Energy release rate of a tunnelling crack in a buried layer

Result

A layer of thickness h carries a uniform tensile stress σ and is bonded on both sides to thick, stress-free material with the same Young's modulus E and Poisson's ratio ν. A tunnelling crack is a crack that spans the thickness of this layer and lengthens along it. In the steady state it releases, per unit of new crack area, the energy

G_ss = πσ²h/(4E′), with E′ = E/(1 − ν²).   (1)

Far behind the advancing front, each of the two straight edges at which the crack meets the surrounding material has the energy release rate

G_e = πσ²h/(2E′) = 2G_ss.   (2)

These results rest on five premises.

1. Layer and surroundings are isotropic and linearly elastic, with the same E and ν, and strains are small.
2. The surroundings are unbounded, so that no free surface acts on the crack, and the interfaces stay bonded.
3. The stress comes from a fixed, uniform misfit strain of the layer, and no external force does work while the crack grows.
4. The crack is flat, perpendicular to the layer and confined to it, and its faces are free of traction.
5. The crack is taken in the limit of a length large compared with h. Its front moves without change of shape, and inertia is left out.

Crack area is counted once for the pair of faces. The fracture energy Γ refers to the same area, and by Griffith's criterion a crack can advance when its energy release rate reaches Γ.

Problem

An oxide layer of thickness h = 1.5 µm lies deep inside a thick glass stack and carries an equal biaxial tension σ = 500 MPa. Treat the stack as a model system that obeys premises 1 to 5. For both oxide and glass assume E = 70 GPa and ν = 0.2. Assume a fracture energy Γ_L = 3 J/m² for the layer and Γ_g = 10 J/m² for the glass. A long tunnelling crack is present in the layer.

(a) Find the opening at the middle of the crack far behind the front.

(b) Find the energy released per unit length of tunnel and the steady-state energy release rate. Can the tunnel advance?

(c) Find the critical thickness at the given stress and the critical stress at the given thickness.

(d) Decide whether the straight edges far behind the front can extend into the glass.

(e) At the given stress, find the range of thickness in which the tunnel can advance while these edges stay at the interfaces. Classify layers of thickness 1 µm and 2 µm.

Answers

All values belong to the model with the assumed parameters.

(a) The opening is 20.6 nm.

(b) The released energy is 6.06 × 10⁻⁶ J/m, and G_ss = 4.04 J/m². The tunnel can advance.

(c) The critical thickness is 1.11 µm, and the critical stress is 431 MPa.

(d) G_e = 8.08 J/m², which is below Γ_g, so the edges stay at the interfaces.

(e) The range runs from 1.11 µm to 1.86 µm. The thinner layer lies below it and the thicker layer above it.

Solution

Step 1. The uncracked state

Let x run across the layer, which occupies −a < x < a with a = h/2. The crack lies in the plane y = 0, and the tunnel advances along z. Tensile stress is positive.

Let the layer, if detached, be shorter than the glass by the strain ε_m in each in-plane direction. The unbounded glass stays unstrained, so the bonded layer is stretched by ε_m along y and z and has no stress along x. Hooke's law gives ε_m = (σ − νσ)/E. The given stress therefore corresponds to a misfit strain of 0.571 %, and the stress field is

σ_yy = σ_zz = σ in the layer,

with all other components zero and no stress in the glass.

The traction across the plane y = 0 is the normal stress σ on the strip |x| < a. The component σ_zz exerts no traction on this plane. By superposition, the cracked state is the uncracked state plus an added field that cancels the traction on the crack faces. The added field is that of a crack loaded by a uniform pressure σ in an unbounded body, and by premise 1 this body is elastically homogeneous.

Step 2. The steady-state energy balance

Far ahead of the front the material is in the uncracked state. Far behind it the added field is independent of z and has no displacement along z, so it is a state of plane strain. Let U be the amount by which the elastic energy per unit length along z is lower far behind the front than far ahead of it.

Let the front advance by Δz. Since its shape is unchanged, the field around it is shifted and keeps its energy. The net change is that a slice of length Δz in the uncracked state is replaced by a slice in the plane-strain cracked state. The energy released is UΔz, and the area swept by the front is hΔz. Their ratio is

G_ss = U/h.   (3)

Thus G_ss follows from a two-dimensional problem, whatever the shape of the front.

Step 3. The opening behind the front

Put ζ = x + iy. In Westergaard's representation of plane strain, an analytic function W(ζ) with derivatives Z = dW/dζ and Z′ = dZ/dζ gives the added stresses

s_xx = Re Z − y Im Z′,
s_yy = Re Z + y Im Z′,
s_xy = −y Re Z′,

and the added displacements

u_x = [(1 + ν)/E] [(1 − 2ν) Re W − y Im Z],
u_y = [(1 + ν)/E] [2(1 − ν) Im W − y Re Z].

These fields satisfy equilibrium and Hooke's law wherever W is analytic. Choose

W = σ[√(ζ² − a²) − ζ],   Z = σ[ζ/√(ζ² − a²) − 1],   (4)

with the branch cut along the crack and the root tending to ζ at large distance.

On the upper face of the crack the root equals +i√(a² − x²), and on the lower face it equals −i√(a² − x²). The term ζ/√(ζ² − a²) is then imaginary, so Re Z = −σ. With y = 0 this gives s_yy = −σ and s_xy = 0, which is the required pressure. At large distance Z approaches σa²/(2ζ²), so the added stresses vanish there. The choice (4) therefore meets the boundary conditions.

On the two faces Im W = ±σ√(a² − x²), and hence

u_y = ±2(1 − ν²)σ√(a² − x²)/E = ±(2σ/E′)√(a² − x²).

The opening δ is the difference between the displacements of the upper and lower faces:

δ(x) = (4σ/E′)√(a² − x²).   (5)

The profile is an ellipse, with its largest opening δ₀ = 4σa/E′ = 2σh/E′ at x = 0. With the data,

E′ = 70 GPa/(1 − 0.2²) = 72.9 GPa,

δ₀ = 2 × (5.00 × 10⁸ Pa) × (1.50 × 10⁻⁶ m)/(7.29 × 10¹⁰ Pa) = 2.06 × 10⁻⁸ m.

This is 20.6 nm, the answer to (a).

Step 4. The released energy

Cut the strip |x| < a while holding its faces together with the traction σ, which leaves the uncracked state unchanged. Then lower the traction to (1 − λ)σ, with λ going from 0 to 1. By linearity the opening at each stage is λδ(x). The traction pulls the faces together while they move apart, so the body does work against it, and by premise 3 this work equals the fall in elastic energy. Per unit length along z,

U = ∫ from −a to a [∫ from 0 to 1 (1 − λ)σδ(x) dλ] dx = (σ/2) ∫ from −a to a δ(x) dx.

The integral of √(a² − x²) from −a to a is the area of a half disc, πa²/2. Inserting (5) gives

U = (σ/2)(4σ/E′)(πa²/2) = πσ²a²/E′ = πσ²h²/(4E′).   (6)

Division by h, as (3) requires, proves (1).

For the numbers, use 1 Pa = 1 J/m³:

σ²/E′ = (5.00 × 10⁸ Pa)²/(7.29 × 10¹⁰ Pa) = 3.43 × 10⁶ J/m³,

U = (π/4) × (3.43 × 10⁶ J/m³) × (1.50 × 10⁻⁶ m)² = 6.06 × 10⁻⁶ J/m,

G_ss = (6.06 × 10⁻⁶ J/m)/(1.50 × 10⁻⁶ m) = 4.04 J/m².

Creating the crack costs Γ_L h = 4.50 × 10⁻⁶ J/m, which is less than U. Equivalently, G_ss/Γ_L = 1.35 exceeds 1. The tunnel can advance, which answers (b). Since (1) does not contain the length of the tunnel, the condition stays satisfied as the tunnel lengthens through a uniform layer.

Step 5. Critical thickness and critical stress

Set G_ss = Γ_L in (1). Solving for the thickness at fixed stress, and for the stress at fixed thickness, gives

h_c = 4E′Γ_L/(πσ²),   σ_c = √[4E′Γ_L/(πh)].   (7)

With the data,

h_c = (4/π) × (3 J/m²)/(3.43 × 10⁶ J/m³) = 1.11 µm,

σ_c = √[4 × (7.29 × 10¹⁰ Pa) × (3 J/m²)/(π × 1.50 × 10⁻⁶ m)] = 431 MPa.

The quantity under the last root has the unit Pa × J/m³ = Pa². These values answer (c). The tunnel is stopped by making the layer thinner than h_c at the given stress, or by lowering the stress by more than 13.8 % at the given thickness.

A tunnel of width w < h lying inside the layer has the same pressure on its faces and the same homogeneous surroundings. Steps 2 to 4 apply to it with w in place of h and give the rate πσ²w/(4E′), which is smaller than (1). For h < h_c, therefore, no steady tunnel confined to the layer can advance, whatever its width.

Step 6. The edges of the tunnel

On the plane y = 0, at a distance r beyond the edge x = a, equation (4) gives

s_yy = σ[(a + r)/√(r(2a + r)) − 1].

The mode I stress intensity factor K is the limit of √(2πr) s_yy as r tends to zero. The stress of the uncracked state is bounded and adds nothing to this limit, so

K = σ√(πa) = σ√(πh/2).

Irwin's relation for mode I in plane strain, G = K²/E′, holds at this edge because the elastic constants are the same on both sides of the interface. It gives G_e = πσ²h/(2E′), which proves (2). With the data,

K = (500 MPa) × √(π × 7.50 × 10⁻⁷ m) = 0.767 MPa·√m,

G_e = (π/2) × (3.43 × 10⁶ J/m³) × (1.50 × 10⁻⁶ m) = 8.08 J/m².

An edge that moves outward in the crack plane breaks glass, so G_e is to be compared with Γ_g = 10 J/m². The ratio G_e/Γ_g = 0.808 is below 1. The edges far behind the front stay at the interfaces, in agreement with premise 4, and this answers (d).

Irwin's relation also gives a second route to U. A plane-strain crack of width w inside the layer has the rate πσ²w/(2E′) at each edge, and widening it by dw creates the area dw per unit length. Growing it from zero width to the full thickness releases

U = ∫ from 0 to h [πσ²w/(2E′)] dw = πσ²h²/(4E′),

in agreement with (6). By (3), G_ss is the mean of the edge rate over all widths from 0 to h. The edge rate rises linearly from zero to G_e, so its mean is G_e/2, which accounts for the factor 2 in (2).

Step 7. The range of confined tunnelling

The edges stay at the interfaces while G_e < Γ_g. By (2) this means h < h_g, where

h_g = 2E′Γ_g/(πσ²) = (2/π) × (10 J/m²)/(3.43 × 10⁶ J/m³) = 1.86 µm.

The tunnel can advance with its edges at the interfaces when

h_c ≤ h < h_g.

From (7), h_g/h_c = Γ_g/(2Γ_L). The range therefore exists when the fracture energy of the glass is more than twice that of the layer, independently of σ and E′. For the assumed fracture energies h_g/h_c = 1.67, and the range runs from 1.11 µm to 1.86 µm.

For h = 1 µm, equations (1) and (2) give G_ss = 2.69 J/m² and G_e = 5.39 J/m². The first is below Γ_L and the second is below Γ_g, so neither the front nor the edges can advance.

For h = 2 µm, they give G_ss = 5.39 J/m² and G_e = 10.8 J/m². The first exceeds Γ_L and the second exceeds Γ_g. A crack that just spans this layer can both lengthen and extend into the glass, so this layer lies above the range of confined tunnelling, which completes (e).

The line for G_e rises twice as steeply as the line for G_ss when both rates are plotted against the thickness h at σ = 500 MPa and E′ = 72.9 GPa. Even so, G_ss reaches Γ_L = 3 J/m² first, at h_c = 1.11 µm, while G_e reaches Γ_g = 10 J/m² only at h_g = 1.86 µm. Between these two marked thicknesses the tunnel can advance with its edges at the interfaces.

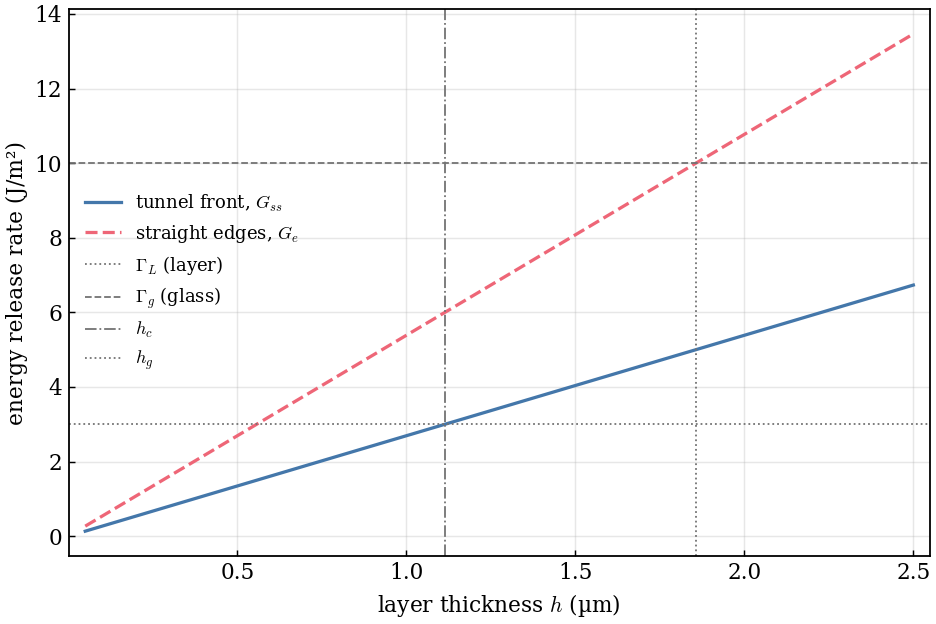

